# Inferring absorption and thermal generation from two detectivities

Two model HgCdTe photoconductors on a silicon readout share the same material parameters and differ in absorber thickness. Their detectivities at 10 µm and 200 K, made for this exercise and rounded as data are, read:

- thickness $t_1$ = 4 µm: $D_1$ = 1.83 × 10⁹ cm Hz$^{1/2}$/W
- thickness $t_2=2t_1$ = 8 µm: $D_2$ = 2.00 × 10⁹ cm Hz$^{1/2}$/W

Each detectivity has an independent relative standard error $\sigma$ of 1 %, rounding included. The readout's noise has been subtracted. The task is to find the absorption coefficient $\alpha$, the thermal generation rate per volume $G$, and the thickness that maximises detectivity.

## Build the model

Light crosses the absorber once, without reflection, and each absorbed photon creates one electron–hole pair. The quantum efficiency is then

$$\eta=\int_0^t \alpha e^{-\alpha z}\,dz=1-e^{-\alpha t}.$$

Generation and recombination have equal, uniform volume rates $G$, and they drive the pair number as independent shot-noise sources. With one-sided spectra, each source has spectral density $2GAt$ for area $A$, which is both the optical and the electrical area.

**Predict:** does the photoconductive gain enter the detectivity?

It cancels, because signal and noise pairs pass through the same linear response. An rms optical power $P$ creates pairs at the rms rate $\eta P\lambda/(hc)$, while the rms noise rate in bandwidth $\Delta f$ is $\sqrt{4GAt\,\Delta f}$. Equating the two gives the noise-equivalent power $P_N$, and

$$D^*=\frac{\sqrt{A\,\Delta f}}{P_N}=\frac{\lambda}{hc}\,\frac{1-e^{-\alpha t}}{2\sqrt{Gt}}.$$

## Separate the two unknowns

**Predict:** which combination of the data is free of $G$?

The ratio $r=D_2/D_1$ is. Put $x=\alpha t_1$ and use $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$:

$$r=\frac{1+e^{-x}}{\sqrt2},\qquad x=-\ln(\sqrt2\,r-1).$$

A positive, finite $x$ requires $1/\sqrt2<r<\sqrt2$, which the data satisfy. They give $x$ = 0.606, hence $\alpha=x/t_1$ = 1510 cm$^{-1}$.

The first detectivity then fixes the generation rate:

$$G=\left(\frac{\lambda}{hc}\right)^2\frac{(1-e^{-x})^2}{4D_1^2t_1}.$$

Its value is 9.77 × 10²² cm$^{-3}$ s$^{-1}$.

## Find the best thickness

**Predict:** does a larger $G$ move the optimum?

No: $G$ scales the whole curve. With $y=\alpha t$, the thickness dependence is $f(y)=(1-e^{-y})/\sqrt y$, and

$$f'(y)=\frac{e^{-y}(1+2y-e^y)}{2y^{3/2}}.$$

The function $e^y-1-2y$ is convex, vanishes at $y=0$ and starts downwards, so it has one positive root $y_m$. There $f'$ changes from positive to negative, which makes $y_m$ the maximum:

- $y_m=\alpha t_m$ = 1.26
- $\eta_m=1-e^{-y_m}$ = 0.715
- $D_m=C\,(\lambda/hc)\sqrt{\alpha/G}$, with $C=f(y_m)/2$ = 0.319

For the inferred parameters, $t_m$ = 8.29 µm and $D_m$ = 2.00 × 10⁹ cm Hz$^{1/2}$/W.

The plot below shows $D^*$ against thickness at a wavelength of 10 µm and a temperature of 200 K, with $\alpha$ and $G$ held at their inferred values. The curve passes through both readings, from which its parameters were derived, and the second lies almost at the top. The maximum is broad: halving the thickness from $t_2$ to $t_1$ lowers the detectivity by only 8.5 %.

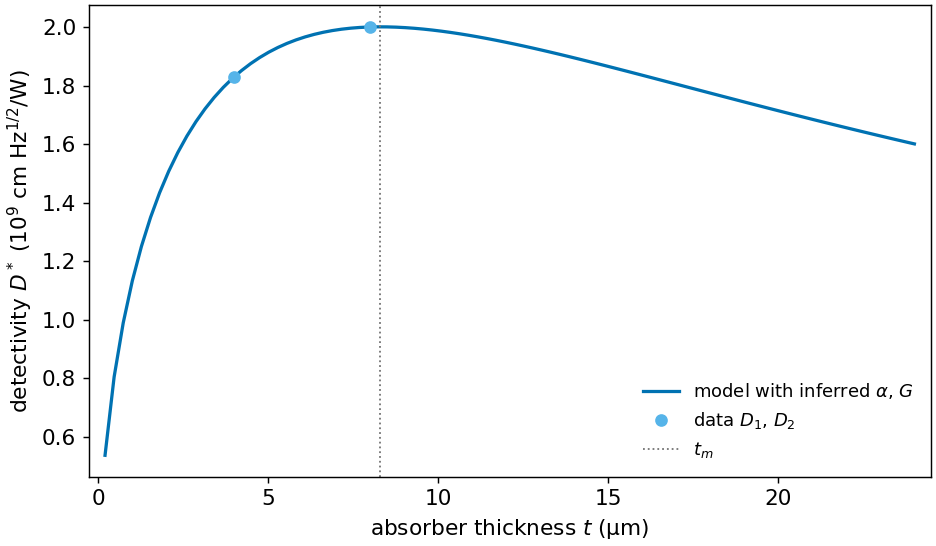

## Carry the errors through

Let $\delta_1$ and $\delta_2$ be small relative errors in $D_1$ and $D_2$. To first order, differentiating $x$ gives

$$dx=(e^x+1)(\delta_1-\delta_2).$$

Define $k=(e^x+1)/x$ and $w=\coth(x/2)$. Then

$$\frac{d\alpha}{\alpha}=k(\delta_1-\delta_2),\qquad
\frac{dG}{G}=2(w-1)\delta_1-2w\delta_2.$$

For independent errors, the relative standard errors are

$$\frac{\sigma_\alpha}{\alpha}=\sqrt2\,k\sigma,\qquad
\frac{\sigma_G}{G}=2\sigma\sqrt{(w-1)^2+w^2}.$$

These are 6.6 % for $\alpha$ and 8.3 % for $G$. Since $t_m=y_m/\alpha$, the optimum thickness has the same relative error as $\alpha$, which amounts to 0.55 µm.

**Predict:** is the peak detectivity as uncertain as $\alpha$ and $G$?

Since $D_m\propto\sqrt{\alpha/G}$, its relative error is half the difference of theirs:

$$\frac{dD_m}{D_m}=(1-b)\delta_1+b\delta_2,\qquad b=w-\frac{k}{2}.$$

Here $b$ = 1.06, so the relative standard error $\sigma\sqrt{(1-b)^2+b^2}$ is 1.1 %. Treating the errors of $\alpha$ and $G$ as independent would give 5.3 %, because it discards their correlation.

The cancellation has a direct cause. If $2x=y_m$, the second sample sits at the maximum and $b=1$: its reading is then the peak detectivity, with error $\delta_2$. In these data $t_2$ lies within one standard error of $t_m$.

**Predict:** what does a shared calibration error $\delta_1=\delta_2=\delta$ do?

It leaves $\alpha$ and $t_m$ unchanged, shifts $G$ by the relative amount $-2\delta$, and shifts $D_m$ by the relative amount $\delta$.